# Extracting the three-body coupling of the Pfaffian parent Hamiltonian from four energy levels

## 1. The data and the model

Six spinless bosons move on a sphere threaded by $N_\phi=4$ magnetic flux quanta. They are confined to the lowest Landau level, the degenerate set of one-particle states of lowest kinetic energy, so level splittings come from the interaction. The interaction is rotationally invariant, and each level carries a total angular momentum $L$. Angular momenta are counted in units of $\hbar$, and a level with $L=0$ is called a singlet.

The following four energies were made for this exercise and rounded as data are.

| Level | $L$ | Energy (meV) |
|---|---|---|
| $E_{12}$ | 12 | 19.66 |
| $E_{10}$ | 10 | 13.30 |
| $E_+$, upper singlet | 0 | 5.41 |
| $E_-$, lower singlet | 0 | 3.36 |

Their errors are taken to be independent, with zero mean and standard deviation $\sigma$ = 0.02 meV, rounding included. The assumed model is

$$H=E_0+WH_3+VH_2. \tag{1}$$

Here $H_3$ and $H_2$ are dimensionless three-body and two-body contact interactions, defined in the next section. The task is to extract the offset $E_0$ and the couplings $W$ and $V$ with their errors, and then to find the weight of the Pfaffian state in the lower singlet.

## 2. Relative angular momentum

Label points on the sphere by the complex stereographic coordinate $z$. After a common factor $(1+|z|^2)^{-N_\phi/2}$ is removed, the orthonormal orbitals are proportional to $\binom{N_\phi}{k}^{1/2}z^k$ with $k=0,\dots,N_\phi$. The axis is chosen so that orbital $k$ has $L_z=k-N_\phi/2$. An $N$-particle wave function is then a polynomial of degree at most $N_\phi$ in each coordinate, symmetric for bosons and antisymmetric for fermions.

The operator $\sum_i\partial/\partial z_i$ lowers $L_z$ by one. A homogeneous polynomial of degree $M$ that is unchanged by a common shift of all coordinates is annihilated by it. Such a polynomial is therefore the lowest member of a multiplet with $L=NN_\phi/2-M$.

For three particles this degree is called the relative angular momentum $\ell$. The lowest member is a polynomial of degree $\ell$ in the shifted coordinates $\xi_i=z_i-(z_1+z_2+z_3)/3$. Rotations preserve the order to which a function vanishes when three particles meet. A wave function thus has no triplet component below $\ell$ precisely when it vanishes at least to order $\ell$ at such a meeting.

Symmetric polynomials in the $\xi_i$ are generated by the elementary symmetric polynomials of degrees 1, 2 and 3, and the first of these, $\xi_1+\xi_2+\xi_3$, is zero. An antisymmetric polynomial is a symmetric one times $(\xi_1-\xi_2)(\xi_1-\xi_3)(\xi_2-\xi_3)$. With non-negative integers $a$ and $b$, $\ell$ must have the form

$$\ell=2a+3b\ \ \text{(bosons)},\qquad \ell=3+2a+3b\ \ \text{(fermions)}. \tag{2}$$

Three bosons have no state with $\ell=1$, and three fermions have none with $\ell=4$.

Let $\Pi_{ijk}$ project the triplet $i,j,k$ on $\ell=0$, and let $\Pi_{ij}$ project a pair on zero relative angular momentum. Define

$$H_3=\sum_{i<j<k}\Pi_{ijk},\qquad H_2=\sum_{i<j}\Pi_{ij}.$$

The contact interaction $\delta^2(z_i-z_j)\,\delta^2(z_j-z_k)$, with delta functions referred to area on the sphere, is rotationally invariant. It gives zero on every triplet with $\ell>0$ and a positive energy on the single multiplet with $\ell=0$. Within the lowest Landau level its sum over triplets is therefore a positive multiple of $H_3$.

A state annihilated by $H_3$ is called a zero mode. Since projectors are non-negative, a zero mode is a ground state of $H_3$ and is annihilated by each $\Pi_{ijk}$ separately. Equivalently, it vanishes whenever three coordinates coincide.

## 3. The Pfaffian is the unique densest zero mode

For even $N$ and a positive integer $q$, the Pfaffian state is

$$\Psi_q=\mathrm{Pf}\left(\frac{1}{z_i-z_j}\right)\prod_{i<j}(z_i-z_j)^q. \tag{3}$$

The symbol Pf denotes the signed sum over all ways of grouping the particles into pairs, with one factor $1/(z_i-z_j)$ for each pair. That sum is antisymmetric, so $q=1$ describes bosons and $q=2$ fermions. Counting powers of one coordinate gives $N_\phi=q(N-1)-1$.

When three particles approach one another, the product in (3) vanishes to order $3q$. Each pairing contains at most one pair from within the triplet and removes at most one power. Every triplet therefore obeys

$$\ell\ge 3q-1. \tag{4}$$

For $q=1$ this gives $\ell\ge2$, so $\Psi_1$ is a zero mode of $H_3$ at $N_\phi=N-2$.

"Densest" means having the smallest $N_\phi$ at fixed $N$. To prove that $\Psi_1$ is densest and unique, take any nonzero bosonic zero mode $\Psi$. It has no $\ell=0$ component, and $\ell=1$ does not exist, so it vanishes to second order when three particles meet. Merging two particles gives

$$\Psi(z,z,z_3,\dots,z_N)=\Phi\,\prod_{k=3}^N(z-z_k)^2, \tag{5}$$

where $\Phi$ is a polynomial. There are two cases.

- If $\Phi=0$, then $\Psi$ vanishes when two particles meet. By symmetry it contains the factor $\prod_{i<j}(z_i-z_j)^2$, which requires $N_\phi\ge2(N-1)$.
- If $\Phi\ne0$, the right side of (5) has degree at least $2(N-2)$ in $z$, while the left side has degree at most $2N_\phi$. This requires $N_\phi\ge N-2$.

No zero mode exists below $N_\phi=N-2$. At that flux the degree count leaves $\Phi$ independent of $z$ and of degree at most $N-4$ in each remaining coordinate. It is symmetric and vanishes when three of those coordinates coincide, so it is a zero mode of the same problem with $N-2$ particles.

The map from $\Psi$ to $\Phi$ is linear and one-to-one, because the first case needs more flux. Repeating it ends at two particles with zero flux, where the wave function is a constant. The space of zero modes thus has dimension at most one, and $\Psi_1$ spans it. In this sense $H_3$ is the parent Hamiltonian of the bosonic Pfaffian.

The result carries over to spin-polarised electrons in the lowest Landau level of a two-dimensional channel, modelled on the same sphere. An antisymmetric wave function is $\prod_{i<j}(z_i-z_j)$ times a symmetric one, and this factor adds 3 to the order of vanishing of a triplet and $N-1$ to the flux. The electron state has no $\ell=3$ component precisely when its symmetric factor is a zero mode of $H_3$. Hence $\Psi_2$, at $N_\phi=2N-3$, is the unique densest zero mode of the summed projectors on $\ell=3$. Since $\ell=4$ does not exist, removing $\ell=3$ enforces the bound $\ell\ge5$ of (4).

## 4. The forward model for six bosons

### States as polynomials

The setting $N=6$, $N_\phi=4$ satisfies $N_\phi=N-2$, so $H_3$ has a single zero mode. Let $M$ be the sum of the six orbital indexes, so that $L_z=M-12$. The number of occupation patterns with given $M$ is the coefficient of $x^M$ in the Gaussian binomial $\prod_{k=1}^4(1-x^{6+k})/(1-x^k)$.

The number of multiplets with $L=12-M$ is the count at $M$ minus the count at $M-1$. The counts at $M=0,1,2$ are 1, 1, 2, giving one multiplet with $L=12$ and one with $L=10$. The counts at $M=11$ and 12 are 16 and 18, giving two singlets. The labels in the data table therefore identify the levels unambiguously.

Represent the creation and annihilation operators of orbital $k$ by $b_k^\dagger=\binom4k^{1/2}y_k$ and $b_k=\binom4k^{-1/2}\partial/\partial y_k$, which satisfy the boson commutation rule. A six-particle state becomes a homogeneous polynomial $P$ of degree six in $y_0,\dots,y_4$. Define

$$D(z)=\sum_{k=0}^4z^k\frac{\partial}{\partial y_k},\qquad Y(z)=\sum_{k=0}^4\binom4k y_kz^k.$$

The operator $D(z)$ removes a particle at $z$, so the wave function of $P$ is $D(z_1)\cdots D(z_N)P$ up to normalisation.

An $n$-particle state with zero relative angular momentum and index sum $m$ has the Clebsch–Gordan amplitude $\left[\prod_i\binom4{k_i}\big/\binom{4n}{m}\right]^{1/2}$ on the orbitals $k_1,\dots,k_n$. Let $T_m$ be the sum of the products $b_{k_1}\cdots b_{k_n}$ with these amplitudes. Then $H_n=\sum_mT_m^\dagger T_m/n!$, or

$$H_nP=\frac1{n!}\sum_{m=0}^{4n}\frac{[Y^n]_m\,[D^nP]_m}{\binom{4n}{m}}, \tag{6}$$

where $[\dots]_m$ is the coefficient of $z^m$.

### The levels with L = 12 and L = 10

The state $P=y_0^6$ has $L=12$. All 20 triplets and all 15 pairs have zero relative angular momentum, so these numbers are its eigenvalues of $H_3$ and $H_2$.

The state $P=y_0^4(y_0y_2-y_1^2)$ has a wave function proportional to $\sum_{i<j}(z_i-z_j)^2$ and hence $L=10$. Its eigenvalues follow from the coefficient of $y_0^5y_2$ in (6), to which $m=0$ and $m=2$ contribute. With $[D^3P]_2=36y_0^3$ and $[D^2P]_2=8y_0^4$, they are $10+18\cdot36/(6\cdot66)$ for $H_3$ and $10+12\cdot8/(2\cdot28)$ for $H_2$. Thus

$$E_{12}=E_0+20W+15\,V,\qquad E_{10}=E_0+\tfrac{128}{11}W+\tfrac{82}{7}V. \tag{7}$$

### The two singlets

Introduce

$$I=y_0y_4-4y_1y_3+3y_2^2,\qquad J=\det\begin{pmatrix}y_0&y_1&y_2\\y_1&y_2&y_3\\y_2&y_3&y_4\end{pmatrix}.$$

Their wave functions are $(z_1-z_2)^4$ and $(z_1-z_2)^2(z_1-z_3)^2(z_2-z_3)^2$, both singlets by the rule of Section 2. The products $I^3$ and $J^2$ therefore span the six-particle singlets.

Both wave functions vanish when two particles meet, so $D^2I=D^2J=0$. The product rule then gives

$$D^3J^2=0,\quad D^2J^2=2(DJ)^2,\quad D^3I^3=6(DI)^3,\quad D^2I^3=6I(DI)^2.$$

The first relation makes $J^2$ a zero mode. By the uniqueness theorem, $J^2$ is the Pfaffian state.

Applying (6) to a singlet gives a combination $\alpha I^3+\beta J^2$, whose coefficients are fixed by evaluation at two points.

- At $y_0=y_4=1$, with the other variables zero, $I=1$, $J=0$, $Y=DI=1+z^4$ and $DJ=z^2$. The combination equals $\alpha$.
- At $y_2=1$, with the other variables zero, $I=3$, $J=-1$, $Y=DI=6z^2$ and $DJ=-3z^2$. The combination equals $27\alpha+\beta$.

| Quantity | First point | Second point |
|---|---|---|
| $H_3I^3$ | $2+18/\binom{12}{4}$ | $6^6/\binom{12}{6}$ |
| $H_2I^3$ | $6+12/\binom84$ | $9\cdot6^4/\binom84$ |
| $H_2J^2$ | $2/\binom84$ | $9\cdot6^2/\binom84$ |

With the abbreviations $\lambda=112/55$ and $\kappa=108/49$, solving for the coefficients gives

$$H_3I^3=\lambda(I^3-\kappa J^2),\qquad H_2I^3=\tfrac{216}{35}I^3,\qquad H_2J^2=\tfrac1{35}I^3+\tfrac{27}{7}J^2.$$

The state $K=I^3-\kappa J^2$ is an eigenstate of $H_3$ with eigenvalue $\lambda$, so it is orthogonal to the Pfaffian. In this orthogonal basis,

$$35H_2J^2=(135+\kappa)J^2+K,\qquad 35H_2K=\kappa(81-\kappa)J^2+(216-\kappa)K.$$

Normalising the two states makes the matrix symmetric and preserves the product of its off-diagonal elements. Each of them becomes $g=\sqrt{\kappa(81-\kappa)}/35$ = 0.3765. The diagonal elements differ by $\mu=(81-2\kappa)/35$ = 2.188. With the Pfaffian as the first basis state, the singlet block of (1) is

$$\bar E\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}-\varepsilon&2gV\\2gV&\varepsilon\end{pmatrix},\qquad \varepsilon=\lambda W+\mu V.$$

Its eigenvalues are $E_\pm=\bar E\pm\Delta/2$, where

$$\bar E=E_0+\tfrac{\lambda}{2}W+\tfrac{351}{70}V,\qquad \Delta=\sqrt{\varepsilon^2+4g^2V^2}. \tag{8}$$

Define a mixing angle by $\cos\theta=\varepsilon/\Delta$ and $\sin\theta=2gV/\Delta$. The lower eigenvector is $(\cos\frac\theta2,-\sin\frac\theta2)$, so the Pfaffian weight in the lower singlet, its squared overlap with the Pfaffian, is

$$F=\frac12\left(1+\frac{\varepsilon}{\Delta}\right). \tag{9}$$

For $V=0$ and $W>0$ this gives $F=1$ and $E_-=E_0$, as the theorem requires.

## 5. Inverting the data

The energies $E_{12}$, $E_{10}$ and $\bar E=(E_++E_-)/2$ are linear in the parameters. The differences $d_1=E_{12}-E_{10}$ and $d_2=E_{12}-\bar E$ eliminate the offset. With $p=(W,V)^T$, equations (7) and (8) give

$$d=Ap,\qquad A=\begin{pmatrix}20-\frac{128}{11}&15-\frac{82}{7}\\20-\frac{\lambda}{2}&15-\frac{351}{70}\end{pmatrix}.$$

The determinant is 21.15, so the solution $\hat p=A^{-1}d$ is unique:

$$\hat W=0.4722\,d_1-0.1554\,d_2,\qquad \hat V=0.3955\,d_2-0.8976\,d_1.$$

The data give $d_1$ = 6.360 meV and $d_2$ = 15.275 meV. The first estimates are $\hat W$ = 0.630 meV and $\hat V$ = 0.332 meV.

### How the errors carry through

The variance of $d_1$ is $2\sigma^2$. That of $d_2$ is $3\sigma^2/2$, because $\bar E$ averages two readings. Both differences contain $E_{12}$, so their covariance is $\sigma^2$. An error $\delta d$ produces the parameter error $A^{-1}\delta d$, and averaging its outer product gives the covariance matrix

$$C=\sigma^2A^{-1}\begin{pmatrix}2&1\\1&3/2\end{pmatrix}(A^{-1})^T. \tag{10}$$

The square roots of the diagonal elements are the standard errors, 0.012 meV for $\hat W$ and 0.021 meV for $\hat V$. The correlation coefficient $C_{WV}/\sqrt{C_{WW}C_{VV}}$ is -0.994. The two rows of $A$ weight $W$ against $V$ in the ratios 2.55 and 1.90, so an increase of $W$ is largely compensated in both differences by a decrease of $V$.

### Testing the model with the splitting

The observed splitting $E_+-E_-$ = 2.05 meV has not yet been used. Its variance is $2\sigma^2$. It is uncorrelated with $d_1$ and $d_2$, because the sum and the difference of two independent readings of equal variance are uncorrelated.

Equation (8) predicts $\Delta(\hat p)$ = 2.026 meV. To first order in the parameter errors, this prediction has variance $u^TCu$, where the gradient of $\Delta$ with respect to $(W,V)$ is

$$u=(\lambda\cos\theta,\ \mu\cos\theta+2g\sin\theta)^T.$$

The residual $r=E_+-E_--\Delta(\hat p)$ therefore has variance $s^2=2\sigma^2+u^TCu$. The data give $r$ = 0.024 meV and $s$ = 0.038 meV. The residual is smaller than one standard error, so the model is consistent with the fourth datum.

### Using all four readings

With $\Delta$ linearised about $\hat p$, the weighted least-squares estimate minimises

$$\chi^2=(p-\hat p)^TC^{-1}(p-\hat p)+\frac{[r-u^T(p-\hat p)]^2}{2\sigma^2}.$$

Setting the gradient to zero gives the estimate $p^*$, and propagating the uncorrelated errors of $\hat p$ and of the observed splitting gives its covariance $C^*$:

$$p^*=\hat p+\frac{Cu}{s^2}\,r,\qquad C^*=C-\frac{Cuu^TC}{s^2}. \tag{11}$$

The minimum is $\chi^2=r^2/s^2$ = 0.42, for one degree of freedom. At $p^*$ the linearised splitting differs from (8) by less than a hundredth of $\sigma$.

The least-squares offset makes the four residuals sum to zero. The splitting cancels in that sum, leaving

$$E_0=E_{\rm av}-w^Tp^*,\qquad w=\tfrac14\left(20+\tfrac{128}{11}+\lambda,\ 15+\tfrac{82}{7}+\tfrac{351}{35}\right)^T,$$

where $E_{\rm av}$ is the mean of the four readings. This mean is uncorrelated with their differences, so the variance of $E_0$ is $\sigma^2/4+w^TC^*w$.

| Parameter | Estimate (meV) | Standard error (meV) |
|---|---|---|
| $W$ | 0.625 | 0.009 |
| $V$ | 0.342 | 0.016 |
| $E_0$ | 2.034 | 0.075 |

Including the splitting reduces the standard error of $V$ by the factor 0.75. The correlation coefficient of $W$ and $V$ is now -0.990.

## 6. The Pfaffian weight and its error

Differentiating (9) gives

$$\delta F=-\frac{2g^2\lambda V}{\Delta^3}\,(W\,\delta V-V\,\delta W).$$

Squaring and averaging yields the first-order standard error

$$\sigma_F=\frac{2g^2\lambda|V|}{\Delta^3}\sqrt{W^2C^*_{VV}+V^2C^*_{WW}-2WV\,C^*_{WV}}. \tag{12}$$

At the fitted parameters, $F$ = 0.9960 with $\sigma_F$ = 0.00030. Both couplings are positive and their covariance is negative, so the last term under the root increases the error. Dropping it would give the underestimate 0.00024.

Two calibration errors can be followed through the same formulas. A common shift of all readings changes $E_0$ and leaves $W$ and $V$ unchanged, since they are computed from differences. A common gain error multiplies $W$ and $V$ by the same factor, so $W\,\delta V-V\,\delta W=0$ and $F$ is unaffected.

The mean number of triplets with $\ell=0$ in the lower singlet is $\langle H_3\rangle=\lambda(1-F)$ = 0.0082, with standard error $\lambda\sigma_F$ = 0.0006. This number measures the violation of the bound (4), since it is zero in the Pfaffian state.

A weight near one does not by itself establish a three-body coupling. For $W=0$ and $V>0$, equation (9) gives $F=1-\kappa/81$ = 0.9728 with no three-body term present. The level spacings separate the two couplings, and both fitted values lie more than ten standard errors above zero. Within model (1), the data therefore describe the Pfaffian parent Hamiltonian with strength $W$ = 0.625 meV, plus a two-body contact term $V$ = 0.342 meV that moves 0.40 percent of the lower singlet's weight out of the Pfaffian state.

The ratio $V/W$ alone fixes the weight (9) when both couplings are positive, and the figure shows $F$ against this ratio for the six bosons at $N_\phi=4$. The weight falls from one in the three-body limit to 0.9728 in the two-body limit, so it stays close to one at every ratio. The fitted couplings give $V/W$ = 0.55, where $F$ = 0.9960.

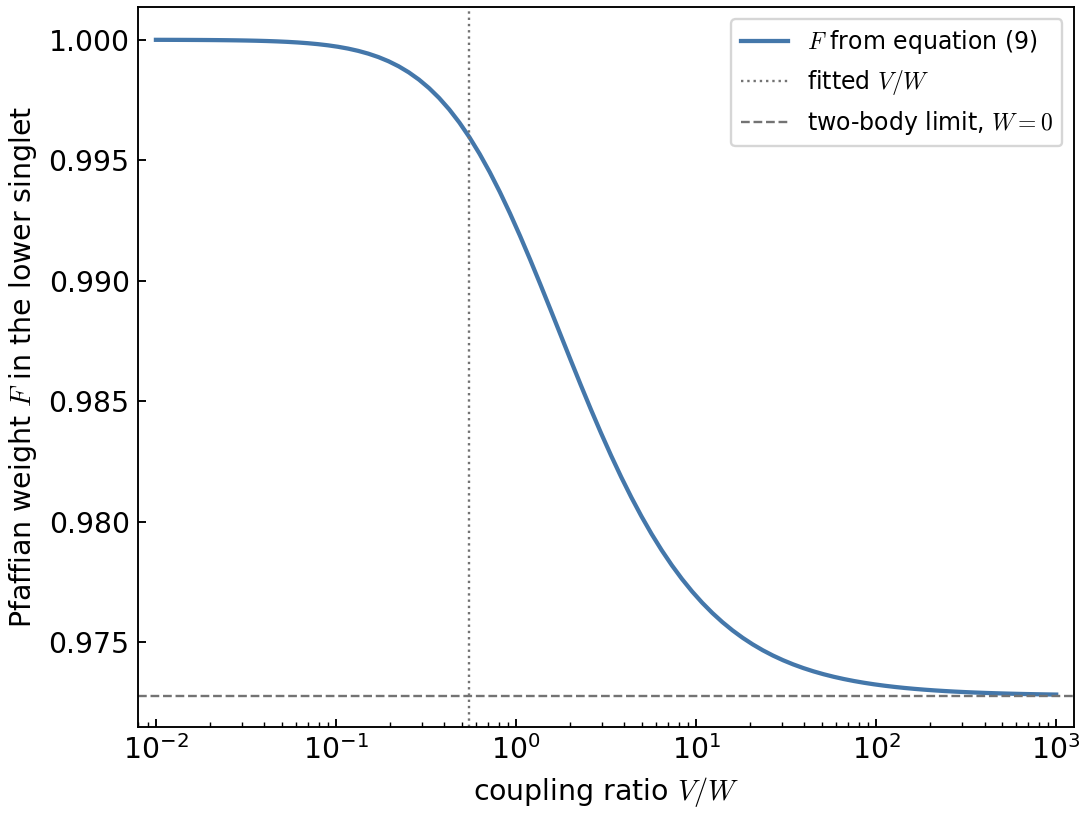

